# Does the mode split from virtual crack closure converge at an aluminium/SiO₂ interface?

I want to divide the energy release rate of a debond between an aluminium pad and SiO₂ into an opening part $G_I$ and a shear part $G_{II}$, using the virtual crack closure integrals over a step $d$. Can I shrink $d$ until both parts settle? If not, how do they depend on $d$, what happens to their sum, and which quantity describes the mode mix independently of the step?

## Answer

The sum settles. Unless the oscillation index of the two solids vanishes, the difference is a cosine of $\ln d$ and has no limit. Problems 1 to 5 derive this, Problem 6 gives a measure of mode mix that is free of the step, and Problems 7 and 8 apply both to the pad.

**Premises and conventions.** Two isotropic, linear elastic solids are in static plane strain without body forces. Solid 1 fills $y>0$ and solid 2 fills $y<0$. They have shear moduli $\mu_j$ and Poisson ratios $\nu_j$, and $\kappa_j=3-4\nu_j$. The crack lies on $x<0$ with its tip at the origin, and the interface ahead of it is perfectly bonded. The crack faces carry no traction, and no contact condition is imposed on them. The strain energy near the tip is finite.

The displacement jump is $\delta_k=u_k(x,0^+)-u_k(x,0^-)$. Traction and jump are combined into complex numbers,

$$t=\sigma_{yy}+i\sigma_{xy},\qquad \delta=\delta_y+i\delta_x ,$$

and a bar denotes the complex conjugate. The symbol $t(r)$ means the traction at a distance $r$ ahead of the tip, and $\delta(r)$ the jump at a distance $r$ behind it. The closure integrals take both from the same solution:

$$G_I(d)=\frac1{2d}\int_0^d\sigma_{yy}(r)\,\delta_y(d-r)\,dr,\qquad G_{II}(d)=\frac1{2d}\int_0^d\sigma_{xy}(r)\,\delta_x(d-r)\,dr. \tag{1}$$

### Problem 1. One function for the interface

*Express the traction and the jump on $y=0$ through a single analytic function of $z=x+iy$.*

**Solution.** In Muskhelishvili's half-plane representation each solid has one potential $\Phi_j(z)$, defined on both sides of the axis. With superscripts $\pm$ for the limits from above and below, the boundary values are

$$\bar t=\Phi_1^+-\Phi_1^-,\qquad 2\mu_1\,\partial_x(u_x+iu_y)=\kappa_1\Phi_1^++\Phi_1^-$$

for solid 1, and

$$\bar t=\Phi_2^--\Phi_2^+,\qquad 2\mu_2\,\partial_x(u_x+iu_y)=\kappa_2\Phi_2^-+\Phi_2^+$$

for solid 2. The two tractions are equal on the bond and on the crack. Hence $R=\Phi_1+\Phi_2$ is continuous across the axis, and finite energy makes it analytic at the tip too. Define the compliances

$$p=\frac{\kappa_1}{\mu_1}+\frac1{\mu_2},\qquad q=\frac{\kappa_2}{\mu_2}+\frac1{\mu_1}.$$

Subtracting the displacement relations and using $\delta_x+i\delta_y=i\bar\delta$ gives

$$2i\,\partial_x\bar\delta=p\,\Phi_1^++q\,\Phi_1^--\frac{\kappa_2+1}{\mu_2}R .$$

The shifted potential $\Phi=\Phi_1-(\kappa_2+1)R/[\mu_2(p+q)]$ absorbs the last term and leaves the traction unchanged. Setting $H=p\Phi$ above the axis and $H=-q\Phi$ below it, we obtain

$$\bar t=\frac{H^+}{p}+\frac{H^-}{q},\qquad 2i\,\partial_x\bar\delta=H^+-H^- . \tag{2}$$

### Problem 2. The fields at the tip

*Find the leading terms of $t(r)$ and $\delta(r)$.*

**Solution.** On the bond the jump vanishes, so $H$ is continuous there. On the crack the traction vanishes, so $H^+=-(p/q)H^-$. A power $z^\lambda$ with $-\pi<\arg z<\pi$ meets both conditions if $e^{2\pi i\lambda}=-p/q$. Up to an integer this means $\lambda=-\tfrac12-i\varepsilon$, with the **oscillation index**

$$\varepsilon=\frac1{2\pi}\ln\frac pq . \tag{3}$$

The quotient $h=H/z^{-1/2-i\varepsilon}$ is continuous across both parts of the axis, and finite energy excludes a pole. It is therefore a power series in $z$. Define the complex stress intensity factor $K$ by

$$h(0)=\frac{pq}{p+q}\,\frac{\bar K}{\sqrt{2\pi}} .$$

The first of equations (2) then gives the traction. For the jump, the leading term on the crack is

$$H^+-H^-=-2i\,h(0)\cosh(\pi\varepsilon)\,r^{-1/2-i\varepsilon}.$$

Integrate the second of equations (2) from the tip, with $\partial_x=-\partial_r$, and use $pq/(p+q)=(p+q)/(4\cosh^2\pi\varepsilon)$, which follows from (3). After conjugation,

$$t(r)=\frac{K\,r^{i\varepsilon}}{\sqrt{2\pi r}},\qquad \delta(r)=\frac{(p+q)\,K\,r^{i\varepsilon}}{2(1+2i\varepsilon)\cosh\pi\varepsilon}\sqrt{\frac r{2\pi}} . \tag{4}$$

The higher terms of $h$ multiply each expression by $1+O(r)$.

Choose a reference length $L$ and define the phase angle $\psi$ by

$$KL^{i\varepsilon}=|K|\,e^{i\psi}.$$

The traction in (4) has the argument $\psi+\varepsilon\ln(r/L)$. Thus $\psi$ fixes the ratio of shear to normal traction of the leading field at $r=L$, and for $\varepsilon\neq0$ this ratio changes with distance.

### Problem 3. The sum

*Show that $G_I+G_{II}$ tends to a total that does not depend on $d$.*

**Solution.** Introduce two complex integrals,

$$Y=\frac1{2d}\int_0^d\bar t(r)\,\delta(d-r)\,dr,\qquad Z=\frac1{2d}\int_0^d t(r)\,\delta(d-r)\,dr .$$

Multiplying out the integrands and comparing with (1) shows that

$$G_I+G_{II}=\operatorname{Re}Y,\qquad G_I-G_{II}=\operatorname{Re}Z .$$

Insert (4) in $Y$ and put $r=ud$. The real powers of $d$ cancel against the prefactor. The traction contributes $d^{-i\varepsilon}$ and the jump $d^{+i\varepsilon}$, so the imaginary powers cancel as well:

$$Y=\frac{(p+q)|K|^2}{8\pi(1+2i\varepsilon)\cosh\pi\varepsilon}\int_0^1u^{-1/2-i\varepsilon}(1-u)^{1/2+i\varepsilon}\,du .$$

This is Euler's beta integral. By the recurrence and the reflection formula of the gamma function its value is

$$\frac{\Gamma(\frac12-i\varepsilon)\,\Gamma(\frac32+i\varepsilon)}{\Gamma(2)}=\left(\tfrac12+i\varepsilon\right)\frac{\pi}{\cosh\pi\varepsilon}.$$

The factor $1+2i\varepsilon$ drops out, and $Y$ is real and equal to

$$G=\frac{(p+q)\,|K|^2}{16\cosh^2\pi\varepsilon}. \tag{5}$$

The higher terms of $h$ change the integrand by a relative amount of order $d$. Its modulus is integrable, so for the full field

$$G_I+G_{II}=G+O(d).$$

By Irwin's closure argument, with $K$ varying continuously as the tip advances, the limit $G$ is the energy release rate.

### Problem 4. The difference

*Evaluate $G_I-G_{II}$ for the field (4), with its amplitude and phase.*

**Solution.** In $Z$ the traction is not conjugated, so the two factors $d^{i\varepsilon}$ multiply instead of cancelling:

$$Z=\frac{(p+q)K^2d^{2i\varepsilon}}{8\pi(1+2i\varepsilon)\cosh\pi\varepsilon}\int_0^1u^{-1/2+i\varepsilon}(1-u)^{1/2+i\varepsilon}\,du .$$

This beta integral equals $(\tfrac12+i\varepsilon)\,\Gamma(\tfrac12+i\varepsilon)^2/\Gamma(2+2i\varepsilon)$. Write $K^2d^{2i\varepsilon}=|K|^2e^{2i\psi}(d/L)^{2i\varepsilon}$, take out the factor (5), and use the reflection formula once more:

$$Z=G\,C\,e^{2i\psi}\left(\frac dL\right)^{2i\varepsilon},\qquad C=\frac{\Gamma(\frac12+i\varepsilon)}{\Gamma(\frac12-i\varepsilon)\,\Gamma(2+2i\varepsilon)} . \tag{6}$$

The two gamma functions with real part $\tfrac12$ in their argument are conjugates and have equal moduli. The identity $|\Gamma(1+iv)|^2=\pi v/\sinh\pi v$ for real $v$, taken at $v=2\varepsilon$, then gives

$$|C|=\sqrt{\frac{\sinh2\pi\varepsilon}{2\pi\varepsilon\,(1+4\varepsilon^2)}} . \tag{7}$$

With $\chi=\arg C$, the real part of (6) is

$$\boxed{\,G_I-G_{II}=A\cos\!\left(2\varepsilon\ln\frac dL+\varphi\right),\qquad A=|C|\,G,\qquad\varphi=2\psi+\chi\,} \tag{8}$$

For a given pair of solids and a given $L$, the load fixes $A$ through $|K|$ and $\varphi$ through $\psi$. Neither contains $d$. Replacing $L$ by $L'$ adds $\varepsilon\ln(L'/L)$ to $\psi$ and leaves the argument of the cosine unchanged. For the full field, the estimate of Problem 3 adds a term $O(d)$ to (6) and (8).

The offset $\chi$ is odd in $\varepsilon$. Its slope at zero is twice the difference between the digamma function at $\tfrac12$ and at $2$, so

$$\chi=-2\varepsilon\,(1+\ln4)+O(\varepsilon^3).$$

To this order the argument of the cosine is $2[\psi+\varepsilon\ln(d/4eL)]$, where $e$ is the base of natural logarithms. That is twice the phase of the traction at $r=d/4e$. A closure calculation with step $d$ therefore samples the mode mix at about 0.092 $d$ from the tip, and changing the step moves the sampling point.

### Problem 5. No limit for the split

*Let $K\neq0$. Decide whether $G_I$ and $G_{II}$ converge as $d\to0$, and bound their change per decade of $d$.*

**Solution.** For the field (4), equations (5) and (8) give

$$\frac{G_I}{G}=\frac{1+|C|\cos\Theta}{2},\qquad\frac{G_{II}}{G}=\frac{1-|C|\cos\Theta}{2},\qquad\Theta=2\varepsilon\ln\frac dL+\varphi . \tag{9}$$

If $\varepsilon=0$, then $C=1$ and the split is $G_I=G\cos^2\psi$, $G_{II}=G\sin^2\psi$ for every step. By (3) this case occurs when $(\kappa_1-1)/\mu_1=(\kappa_2-1)/\mu_2$, which includes a crack in one homogeneous solid.

If $\varepsilon\neq0$, consider the steps

$$d_n=L\exp\!\left(-\frac{\varphi}{2\varepsilon}-\frac{n\pi}{2|\varepsilon|}\right),\qquad n=1,2,3,\dots$$

They tend to zero, and $\cos\Theta=(-1)^n$ on them. For the full field, $G_I-G_{II}=(-1)^nA+O(d_n)$, which tends to $+A$ for even $n$ and to $-A$ for odd $n$. The difference has no limit. Since the sum converges, **neither $G_I$ nor $G_{II}$ has a limit as $d\to0$.**

The split (9) repeats whenever $d$ is multiplied by $\exp(\pi/|\varepsilon|)$. The amplitude $A$ of the difference $G_I-G_{II}$ exceeds the total $G$: the inequality $\sinh w/w>1+w^2/6$ at $w=2\pi\varepsilon$, together with $2\pi^2/3>4$, makes $|C|>1$ in (7). Each of $G_I$ and $G_{II}$ is therefore negative during part of every period.

Differentiating (9) gives the drift,

$$\frac{\partial(G_{II}/G)}{\partial\ln d}=\varepsilon\,|C|\sin\Theta .$$

The shear share thus changes by at most $|\varepsilon|\,|C|\ln10$ per decade of $d$. The drift is fastest where $\cos\Theta=0$, that is, where the two parts are equal.

### Problem 6. A mode mix without the step

*Recover $\psi$ from closure integrals at a single step.*

**Solution.** The imaginary part of $Z$ is the crossed closure integral

$$X=\frac1{2d}\int_0^d\left[\sigma_{yy}(r)\,\delta_x(d-r)+\sigma_{xy}(r)\,\delta_y(d-r)\right]dr ,$$

which uses the same tractions and jumps as (1). By (6) it equals $A\sin\Theta$. The pair $G_I-G_{II}$ and $X$ determines $\Theta$ modulo $2\pi$, and so

$$\psi=\tfrac12\left[\arg\left(G_I-G_{II}+iX\right)-\chi\right]-\varepsilon\ln\frac dL\pmod\pi . \tag{10}$$

The ambiguity of $\pi$ arises because the integrals are quadratic in $K$, and the sign of the jump in (4) removes it. For the full field the right side of (10) differs from $\psi$ by $O(d)$. It converges as $d\to0$, because the last term cancels the logarithmic drift of the first.

### Problem 7. A debond of finite length

*A debond occupies $-L<x<0$ between the two half-planes, so that the reference length is now the crack length. Far away the interface carries the traction $T=\sigma+i\tau=|T|e^{i\omega}$, and both solids stretch equally along it. Find the full fields, $G$ and $\psi$.*

**Solution.** Take, with principal branches,

$$H=\frac{pq}{p+q}\,\bar T\,\frac{dW}{dz},\qquad W=z^{1/2-i\varepsilon}(z+L)^{1/2+i\varepsilon}.$$

The exponents add up to one, so $H$ is continuous across both bonded parts of the axis. On the debond the first factor of $W$ supplies $H^+=-(p/q)H^-$. At infinity $dW/dz\to1$, so (2) gives $t\to T$. Finally, $W$ vanishes at both tips, so the jump closes at both ends. Equations (2) yield

$$t(r)=T\left[r+\left(\tfrac12+i\varepsilon\right)L\right]r^{-1/2+i\varepsilon}(r+L)^{-1/2-i\varepsilon},$$

$$\delta(r)=\frac{(p+q)\,T}{4\cosh\pi\varepsilon}\,r^{1/2+i\varepsilon}(L-r)^{1/2-i\varepsilon}. \tag{11}$$

Comparison with (4) as $r\to0$ gives $KL^{i\varepsilon}=T(1+2i\varepsilon)\sqrt{\pi L/2}$, and therefore

$$G=\frac{\pi L\,(p+q)(1+4\varepsilon^2)\,|T|^2}{32\cosh^2\pi\varepsilon},\qquad\psi=\omega+\arctan2\varepsilon . \tag{12}$$

The normal opening in (11) is proportional to $\cos[\omega+\varepsilon\ln(r/(L-r))]$. For $\varepsilon>0$ and $|\omega|<\pi/2$ it is positive over the whole debond outside two end zones, of lengths

$$r_\pm=\frac{L}{1+\exp[(\pi/2\pm\omega)/\varepsilon]} . \tag{13}$$

Here $r_+$ belongs to the tip at the origin and $r_-$ to the other tip.

### Problem 8. The aluminium pad on SiO₂

*Model pad and oxide as the two elastic half-planes of Problem 7, with $L$ = 1000 nm, $\sigma$ = 50 MPa and $\tau$ = 50 MPa. Find the split for steps of 100, 10 and 1 nm, and the quantities that describe the tip independently of the step.*

**Solution.** Let $y$ point into the oxide. Solid 1 is a model oxide with an assumed Young's modulus $E_1$ = 70 GPa and an assumed Poisson ratio $\nu_1$ = 0.17. Its shear modulus is $\mu_1=E_1/[2(1+\nu_1)]$ = 29.9 GPa. The results that follow belong to this model.

Solid 2 is aluminium, with the compiled room-temperature constants $C_{11}$ = 106.75 GPa, $C_{12}$ = 60.41 GPa and $C_{44}$ = 28.34 GPa (listed by Blaschke). We treat the pad as isotropic, with the bulk modulus $k=(C_{11}+2C_{12})/3$ and a shear modulus equal to the mean of the Voigt and Reuss averages:

$$\mu_2=\frac12\left[\frac{C_{11}-C_{12}+3C_{44}}{5}+\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}\right],\qquad\nu_2=\frac{3k-2\mu_2}{2(3k+\mu_2)} .$$

This gives $\mu_2$ = 26.1 GPa and $\nu_2$ = 0.345. The compliances are $p$ = 0.1158 GPa⁻¹ and $q$ = 0.09533 GPa⁻¹. Equations (3), (6) and (7) then give the constants of the pair:

- $\varepsilon$ = 0.0310
- $|C|$ = 1.0012
- $\chi$ = −0.1477 rad

From (12), the load produces $G$ = 0.1031 J/m² and $\psi$ = 48.54°. The constants of (8) are $A$ = 0.1032 J/m² and $\varphi$ = 1.547 rad.

By (13), the end zones have the relative lengths $r_+/L$ = 9.1 × 10⁻³⁴ and $r_-/L$ = 9.7 × 10⁻¹². Both zones are far shorter than the smallest step, and the faces are open everywhere between them.

In the table, the second column comes from the closed form (9). The last three come from numerical integration of the full fields (11), with $\psi$ recovered by (10).

| $d$ (nm) | $G_{II}/G$, closed form | $G_{II}/G$, full field | $(G_I+G_{II})/G$, full field | recovered $\psi$ (degrees) |
|---|---|---|---|---|
| 100 | 0.4170 | 0.4160 | 0.99749 | 48.55 |
| 10 | 0.3477 | 0.3477 | 0.99997 | 48.54 |
| 1 | 0.2814 | 0.2814 | 1.00000 | 48.54 |

As the step shrinks, the sum approaches $G$ and the full-field shear share approaches the closed form. The share itself keeps falling, by 0.069 over the first decade and by 0.066 over the second, against the bound of 0.071 per decade from Problem 5. At an unchanged load, the ratio $G_{II}/G_I$ from (9) goes from 0.72 to 0.39. One full period of the cosine spans 44 decades of $d$, so these steps cover a short stretch of one oscillation, and it appears as a steady drift with $\ln d$.

Would the shear share settle if the step kept shrinking? The plot shows the closed form (9) for the pad at fixed load, with $\varepsilon$ = 0.0310 and $\psi$ = 48.5° at $L$ = 1000 nm, together with the three full-field values of the table. Continued far below atomic sizes, where it has only mathematical meaning, the drift through these points turns into a swing from just below zero to just above one and back, which repeats every 44 decades of $d$.

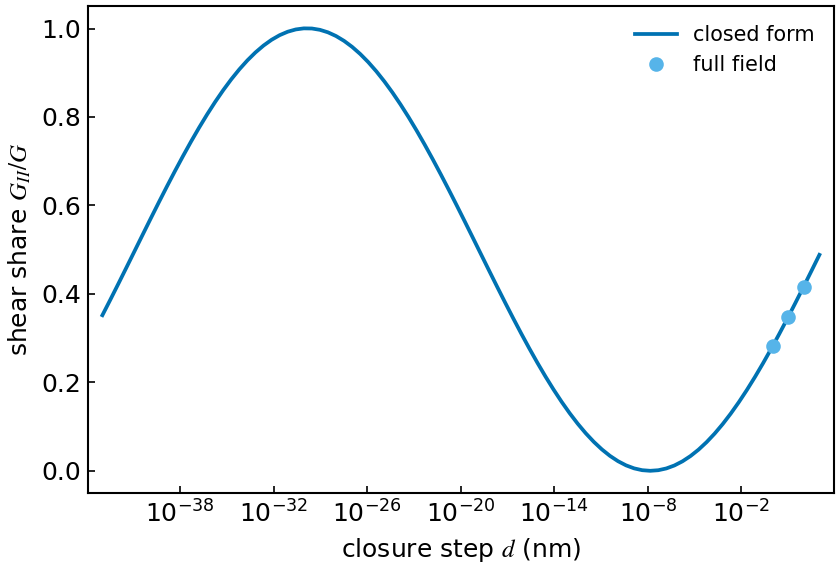

A value of $G_{II}/G_I$ for this debond therefore has meaning together with the step that produced it. The description of the tip that is independent of the step is $G$ = 0.103 J/m² with $\psi$ = 48.5° at the reference length $L$ = 1000 nm, and (9) converts it into the split of the tip field for any $d$.